# Carrier degeneracy in the composition–pressure curve of a Schottky compound

## Statement

Let MX contain doubly charged vacancies $V_X^{\bullet\bullet}$ and $V_M''$ in equilibrium with the gas X$_2$ at pressure $p$. Let $d=[V_X]-[V_M]$ be the metal excess per volume and $p^*$ the pressure at which $d=0$. For dilute carriers,

$$\ln\frac{p}{p^*}=L(d)=-4\,\operatorname{arsinh}\frac{d}{K_i^{1/2}}-2\,\operatorname{arsinh}\frac{d}{2K_s^{1/2}} .$$

The assumption examined here is that electrons and holes obey Boltzmann statistics. If they obey Fermi–Dirac statistics in parabolic bands with effective densities of states $N_c$ and $N_v$, the right-hand side becomes $L(d)+\Delta(d)$. To first order in carrier concentration over density of states,

$$\Delta=-\sqrt2\left[d\left(\frac1{N_c}+\frac1{N_v}\right)+\left(\frac{2d^2+K_i}{2\sqrt{d^2+K_i}}-\frac{K_i^{1/2}}2\right)\left(\frac1{N_c}-\frac1{N_v}\right)\right].$$

For equal densities of states, $N_c=N_v=N$, this reduces to

$$\Delta=-\frac{2\sqrt2\,d}{N},$$

which contains neither $K_i$ nor $K_s$.

**Conventions and premises.** Concentrations are numbers per volume; $n$ and $h$ denote electrons and holes. The gas is ideal, the vacancies are dilute and all doubly charged, and temperature, band gap $E_g$ and defect formation energies are fixed. The constants are $K_s=[V_X][V_M]$ and $K_i=N_cN_v\,e^{-E_g/k_BT}$.

## Where the assumption enters

Define the carrier activities, in units of concentration, by

$$\lambda_n=N_c\,e^{(E_F-E_c)/k_BT},\qquad \lambda_h=N_v\,e^{(E_v-E_F)/k_BT}.$$

Their product is $\lambda_n\lambda_h=K_i$ for either statistics. Removing X from the crystal,

$$X_X\rightleftharpoons \tfrac12X_2+V_X^{\bullet\bullet}+2e',$$

gives $p^{1/2}[V_X]\lambda_n^2=\text{const}$, hence

$$\ln p=\text{const}-2\ln[V_X]-4\ln\lambda_n .$$

The vacancy term does not depend on the carrier statistics. From $[V_X][V_M]=K_s$ and the definition of $d$,

$$\ln\frac{[V_X]}{K_s^{1/2}}=\operatorname{arsinh}\frac{d}{2K_s^{1/2}} .$$

Electroneutrality, $n+2[V_M]=h+2[V_X]$, gives $n-h=2d$, again for either statistics.

The assumption enters when activities are replaced by concentrations, $\lambda_n=n$ and $\lambda_h=h$. Then $nh=K_i$, and the carrier concentrations are

$$n_0=\sqrt{d^2+K_i}+d,\qquad h_0=\sqrt{d^2+K_i}-d .$$

Thus $\ln(n_0/K_i^{1/2})=\operatorname{arsinh}(d/K_i^{1/2})$. Inserting both logarithms into $\ln p$ and subtracting the value at $d=0$ gives $L(d)$.

## Proof of the correction

**Activity of one carrier type.** With $z=\lambda_n/N_c$, Fermi–Dirac statistics gives

$$\frac n{N_c}=\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{z^{-1}e^{t}+1}=z-\frac{z^2}{2\sqrt2}+\dots$$

Inverting the series and taking the logarithm,

$$\ln\lambda_n=\ln n+A\frac n{N_c}+\dots,\qquad A=\frac1{2\sqrt2}.$$

The same relation holds for holes with $N_v$.

**Shift of the concentrations.** The condition $\lambda_n\lambda_h=K_i$ now reads

$$\ln n+\ln h+A\left(\frac n{N_c}+\frac h{N_v}\right)=\ln K_i .$$

At fixed $d$, neutrality requires $\delta n=\delta h$. To first order,

$$\delta\ln n=-\frac{A\,h_0}{n_0+h_0}\left(\frac{n_0}{N_c}+\frac{h_0}{N_v}\right).$$

**Shift of the activity.** Adding the direct term $An_0/N_c$ gives

$$\ln\lambda_n-\ln n_0=A\,\frac{n_0^2/N_c-h_0^2/N_v}{n_0+h_0}.$$

Substituting $n_0$ and $h_0$ turns the fraction into

$$d\left(\frac1{N_c}+\frac1{N_v}\right)+\frac{2d^2+K_i}{2\sqrt{d^2+K_i}}\left(\frac1{N_c}-\frac1{N_v}\right).$$

Multiplication by $-4A=-\sqrt2$ gives the shift of $\ln p$. Since $p^*$ is the pressure at $d=0$ under the same statistics, the value of this shift at $d=0$ is subtracted. The result is the stated $\Delta$. ∎

For $N_c=N_v$ the subtracted value is zero, so $p^*$ itself is unchanged. A metal excess then requires a lower X$_2$ pressure than $L(d)$ gives, and a metal deficit a higher one.

**Shift of composition at fixed pressure.** Setting $L(d+\delta d)+\Delta(d+\delta d)=L(d)$ and keeping first-order terms gives, for equal densities of states,

$$\delta d=-\frac{2\sqrt2\,d/N}{\dfrac4{\sqrt{K_i+d^2}}+\dfrac2{\sqrt{4K_s+d^2}}} .$$

The magnitude of the deviation from stoichiometry is therefore reduced.

## Size for PbSe under Se$_2$

Take a model of PbSe at 800 K with these assumed parameters:

- density-of-states mass 0.3 $m_e$ for each band, all valleys included;
- band gap 0.4 eV;
- $K_s^{1/2}$ = 10¹⁷ cm⁻³.

The density of states follows from

$$N=2\left(\frac{m\,k_BT}{2\pi\hbar^2}\right)^{3/2},$$

which gives $N$ = 1.80 × 10¹⁹ cm⁻³ and $K_i^{1/2}=N\,e^{-E_g/2k_BT}$ = 9.87 × 10¹⁷ cm⁻³.

To express $d$ as a composition, use the lattice constant $a$ = 6.124 Å (compiled value, arXiv:1512.09373). The rock salt cell holds four formula units, so the lead excess per formula unit is $x=da^3/4$.

The column "full" comes from solving $n-h=2d$ numerically with the complete Fermi–Dirac integrals.

| $d$ (cm⁻³) | $x$ | $n/N$ | $L(d)$ | $\Delta$, first order | $\Delta$, full |
|---|---|---|---|---|---|
| 2 × 10¹⁷ | 1.15 × 10⁻⁵ | 0.0662 | −2.57 | −0.0315 | −0.0313 |
| 10¹⁸ | 5.74 × 10⁻⁵ | 0.133 | −8.19 | −0.158 | −0.157 |
| 5 × 10¹⁸ | 2.87 × 10⁻⁴ | 0.561 | −17.1 | −0.788 | −0.781 |

In all three rows the Fermi level lies below the conduction band edge, and the first-order and full corrections agree within 2 %.

The plot below shows $\ln(p/p^*)$ against the lead excess $d$ for Boltzmann carriers and with the full Fermi–Dirac correction, at 800 K with $m$ = 0.3 $m_e$, $E_g$ = 0.4 eV and $K_s^{1/2}$ = 10¹⁷ cm⁻³. The curves nearly coincide at small $d$; as $d$ grows, the Fermi–Dirac curve falls increasingly below the Boltzmann one, so the same lead excess requires a lower Se$_2$ pressure.

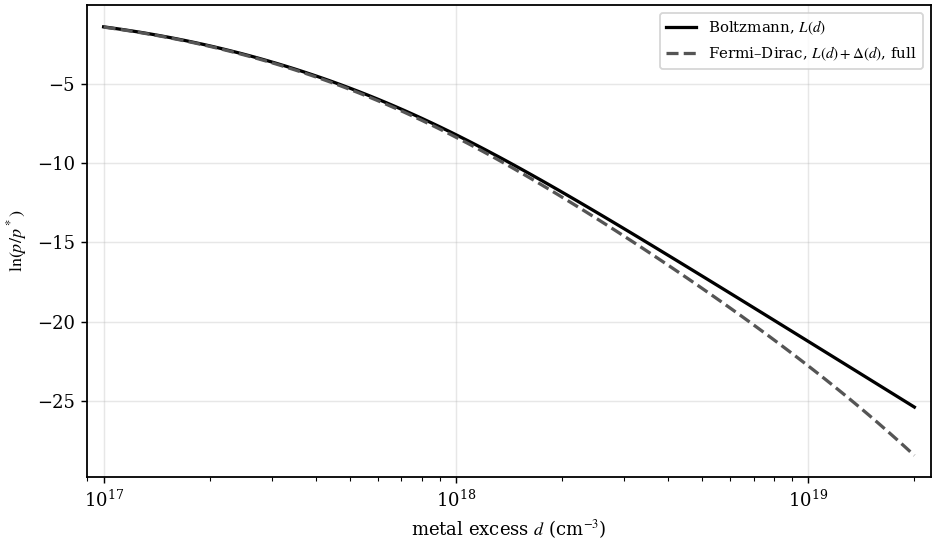

At $d$ = 10¹⁸ cm⁻³ the correction multiplies the Se$_2$ pressure by $e^{\Delta}$ = 0.854. Read the other way, at the pressure that $L$ assigns to this composition, the first-order formula lowers the lead excess by 3.3 %.

The linear form also sets a limit for using $L(d)$ alone. To keep the first-order correction to $\ln p$ below 0.05 in magnitude, the model requires

$$|d|<\frac{\varepsilon N}{2\sqrt2},\qquad \varepsilon=0.05,$$

that is, $|d|$ below 3.17 × 10¹⁷ cm⁻³, or $|x|$ below 1.82 × 10⁻⁵.

These sizes belong to the model with its assumed masses, gap and Schottky constant. Within it, the first-order $\Delta$ at given $d$ depends on the mass and temperature through $N$ alone, while the gap and the Schottky constant affect $L(d)$ and the composition shift.